Dear Mira,

Your sealed test structure hides a pull-down network whose truth table is that of a two-input XOR. I want to find out how many transistors it contains from three capacitance readings. The readings leave two answers open, and a theorem about series-parallel networks decides between them.

## The problem

Call the inputs $x$ and $y$. Both polarities, $x,\bar x,y,\bar y$, are available as gate lines. Each n-channel transistor is a switch that is closed when its gate literal is 1. The network function is 1 when the network conducts, so here it conducts when exactly one input is 1. The output node it pulls down carries the complement of this function. I count the transistors of the pull-down network alone, without the load and without the inverters that supply the complements.

For the capacitance reading, all gate lines are tied together and biased so that every transistor is on, and both ends of the network are grounded. Three structures share the same pads and wiring:

| Structure | Transistors | Reading (fF) |
|---|---|---|
| pads and wiring alone, $Y_0$ | 0 | 22 |
| XOR network, $Y_X$ | $N$, unknown | 26 |
| reference bank, $Y_M$ | $M=$ 20 | 45 |

These values are made for the exercise. Each is rounded to the nearest femtofarad, so the true value lies within $\delta=$ 0.5 fF of the reading. The model is

$$Y=C_0+m\,c ,$$

where $m$ is the number of transistors, $c$ the gate capacitance of each one, and $C_0$ the common capacitance of pads and wiring. The transistors are taken as identical. We seek $N$, $c$ and $C_0$, with their errors.

## What the readings say by themselves

Subtracting $Y_0$ removes $C_0$, and dividing the two differences removes $c$:

$$\hat N=M\,\frac{Y_X-Y_0}{Y_M-Y_0}.$$

The readings give $\hat N=$ 3.48. The nearest integer is 3, but the rounding errors have to be carried through before that means anything.

Let $y_0,y_X,y_M$ be the true values. The function $N=M(y_X-y_0)/(y_M-y_0)$ has the derivatives

$$\frac{\partial N}{\partial y_X}=\frac{M}{y_M-y_0},\qquad
\frac{\partial N}{\partial y_0}=-\frac{M(y_M-y_X)}{(y_M-y_0)^2},\qquad
\frac{\partial N}{\partial y_M}=-\frac{M(y_X-y_0)}{(y_M-y_0)^2}.$$

Throughout the error ranges $y_0<y_X<y_M$, so the first derivative is positive and the other two are negative. The largest $N$ therefore occurs when $y_X$ is high by $\delta$ and both $y_0$ and $y_M$ are low by $\delta$. The smallest occurs with all three shifts reversed. In both cases the shifts cancel in the denominator, and the limits are

$$N_\pm=M\,\frac{Y_X-Y_0\pm2\delta}{Y_M-Y_0}.$$

This is the full worst-case range, with no linearisation. Numerically it runs from 2.61 to 4.35. It contains two integers, 3 and 4, and the readings alone cannot choose between them.

## What the truth table says

Suppose the network is series-parallel: it is built from single transistors by repeatedly joining two networks in series or in parallel. Khrapchenko's argument then bounds its size from below.

Let $U$ be a nonempty set of input words for which a network $F$ blocks, and $V$ a nonempty set for which it conducts. Let $e(U,V)$ be the number of pairs, one word from each set, that differ in exactly one input. The claim is that the number of transistors obeys

$$N(F)\ \ge\ \frac{e(U,V)^2}{|U|\,|V|}.$$

**One transistor.** If its gate carries a literal of input $x_i$, every word of $U$ differs from every word of $V$ in $x_i$. A pair that differs in one input must differ in that one. Each word thus has at most one partner, so $e\le\min(|U|,|V|)$ and the right-hand side is at most 1.

**Two networks in parallel.** Both parts block on all of $U$. Each word of $V$ makes at least one part conduct. Assign it to one such part, which splits $V$ into disjoint sets $V_1$ and $V_2$. With $e_i=e(U,V_i)$ we have $e=e_1+e_2$. If both sets are nonempty and the claim holds for the parts, then

$$N(F)\ge\frac{1}{|U|}\left(\frac{e_1^2}{|V_1|}+\frac{e_2^2}{|V_2|}\right)\ge\frac{(e_1+e_2)^2}{|U|\,(|V_1|+|V_2|)} .$$

The second inequality follows from the identity

$$\frac{e_1^2}{p}+\frac{e_2^2}{q}-\frac{(e_1+e_2)^2}{p+q}=\frac{(e_1q-e_2p)^2}{pq(p+q)}\ge0,$$

with $p=|V_1|$ and $q=|V_2|$. If one set is empty, the other part alone already satisfies the bound.

**Two networks in series.** Both parts conduct on all of $V$, and each word of $U$ is blocked by at least one part. The same steps apply with $U$ and $V$ exchanged. This completes the induction.

For $n$-input parity, take $U$ as all words of even parity and $V$ as all words of odd parity. Each set has $2^{n-1}$ words. Flipping any one of the $n$ inputs changes the parity, so $e=n\,2^{n-1}$, and

$$N\ \ge\ \frac{n^2\,2^{2n-2}}{2^{2n-2}}=n^2 .$$

In your case $U=\{00,11\}$ and $V=\{01,10\}$. All four pairs differ in one input, and the bound is $4^2/(2\cdot2)=4$.

The value 3 is thereby excluded, although it is the integer nearest to $\hat N$. The remaining integer in the range is

$$N=4 .$$

If you are unsure that the hidden layout is series-parallel, two inputs allow a check without that premise. Suppose no gate carried $\bar x$. Raising $x$ from 0 to 1 could then close switches but open none, so a conducting network would stay conducting. Yet the XOR conducts at $(x,y)=(0,1)$ and blocks at $(1,1)$. Hence $\bar x$ must occur. The same reasoning applies to the other three literals, so any switch network for this function needs at least four transistors. With $N=4$, each literal drives exactly one gate.

The total capacitance does not reveal how the four are wired. Both $x\bar y+\bar x y$ and $(x+y)(\bar x+\bar y)$ are the XOR, and both use four transistors. They give the same reading in this model.

## The capacitances, now that $N$ is known

Since $N$ is an integer without error, the XOR reading becomes a third calibration point. For a trial value of $c$, each reading confines $C_0$ to an interval of half-width $\delta$ around $Y-mc$. Three intervals on a line have a common point exactly when each two of them overlap. Two readings $Y_i,Y_j$ with $m_j>m_i$ transistors give overlapping intervals when

$$\frac{Y_j-Y_i-2\delta}{m_j-m_i}\ \le\ c\ \le\ \frac{Y_j-Y_i+2\delta}{m_j-m_i}.$$

The three pairs yield:

| Pair | Lowest $c$ (fF) | Highest $c$ (fF) |
|---|---|---|
| pads, XOR | 0.750 | 1.250 |
| pads, bank | 1.100 | 1.200 |
| XOR, bank | 1.125 | 1.250 |

All three conditions must hold, so $c$ lies between 1.125 and 1.200 fF. The lower limit comes from the XOR and the bank, the upper one from the pads and the bank. Without the XOR reading, the lower limit would have been that of the second row. Knowing $N$ has narrowed the range.

A wrong count would have moved it. With $N=3$ the same procedure gives 1.100 to 1.176 fF, which admits values of $c$ that the correct count forbids and forbids others that it admits.

For $C_0$, eliminate $c$ from the XOR and bank equations:

$$C_0=\frac{M\,y_X-4\,y_M}{M-4}.$$

This grows with $y_X$ and falls with $y_M$. Its upper limit is therefore

$$C_0^{\max}=\frac{M(Y_X+\delta)-4(Y_M-\delta)}{M-4},$$

or 22.0 fF. Reversing both shifts gives a lower limit of 20.5 fF. The direct pad reading confines $C_0$ to the range from 21.5 to 22.5 fF. Combining the two, $C_0$ lies between 21.5 and 22.0 fF, half the width allowed by the pad reading alone.

Which pairs of $c$ and $C_0$ agree with all three readings? The plot shows the upper and lower limits that the readings together set on $C_0$ at each trial value of $c$, with $N=4$, $M=$ 20 and $\delta=$ 0.5 fF held fixed. The allowed pairs fill the small closed region between the crossings at $c=$ 1.125 and 1.200 fF, where the highest possible $C_0$ falls as $c$ grows.

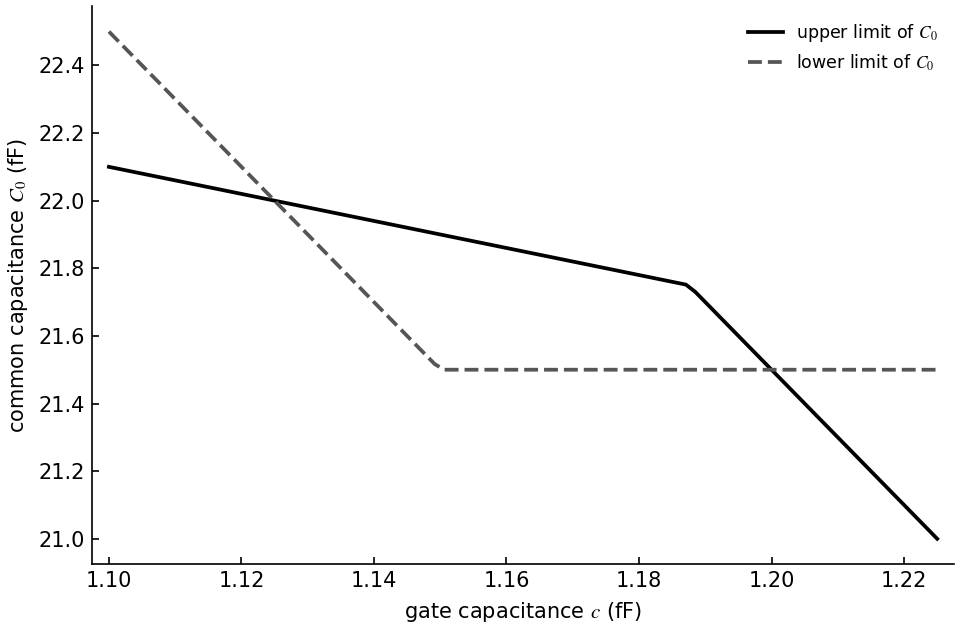

## How fine a reading would settle $N$ unaided?

The range of $N$ has length $4\delta M/(Y_M-Y_0)$. A range shorter than 1 contains at most one integer. For the same difference $Y_M-Y_0$, this requires

$$\delta<\frac{Y_M-Y_0}{4M},$$

which is 0.2875 fF. Your present $\delta$ is larger, and the theorem supplies the missing information.

## What the result means for more inputs

At two inputs, sharing internal nodes saves nothing. At more inputs it does. Consider a ladder with two nodes at each intermediate level, one for even and one for odd parity of the inputs read so far. The first input needs two transistors from the top node to the first pair. Each of the $n-2$ middle inputs needs four: two preserve the parity when the input is 0, and two exchange it when the input is 1. The last input needs two transistors to the bottom node, chosen so that odd total parity arrives there. For $n\ge2$ the count is

$$2+4(n-2)+2=4n-4 .$$

For any input word, each intermediate node has at most one closed switch upward and one downward. The closed path from the top therefore cannot branch, and it reaches the bottom exactly when the parity is odd.

The difference between the two counts is

$$n^2-(4n-4)=(n-2)^2 .$$

It vanishes for your XOR, where the ladder is just two series pairs in parallel. For $n\ge3$ it is positive, so the ladder has fewer transistors than any series-parallel network for parity and cannot itself be series-parallel.

When $n$ is a power of two, the bound $n^2$ is attained. Split the inputs into halves with parities $P$ and $Q$, and build $P\bar Q+\bar PQ$. Complementing a parity means exchanging the two polarities of one input, which costs no transistor. Each doubling of $n$ thus multiplies the count by four, starting from one transistor at $n=1$.

For 8 inputs, the smallest series-parallel network has 64 transistors and the ladder has 28. With the same transistors as in your XOR, the ladder saves $(n-2)^2c$ of gate capacitance. The error of $c$ is multiplied by the same factor, 36, so the predicted saving lies between 40.5 and 43.2 fF.

Yours,
Jonas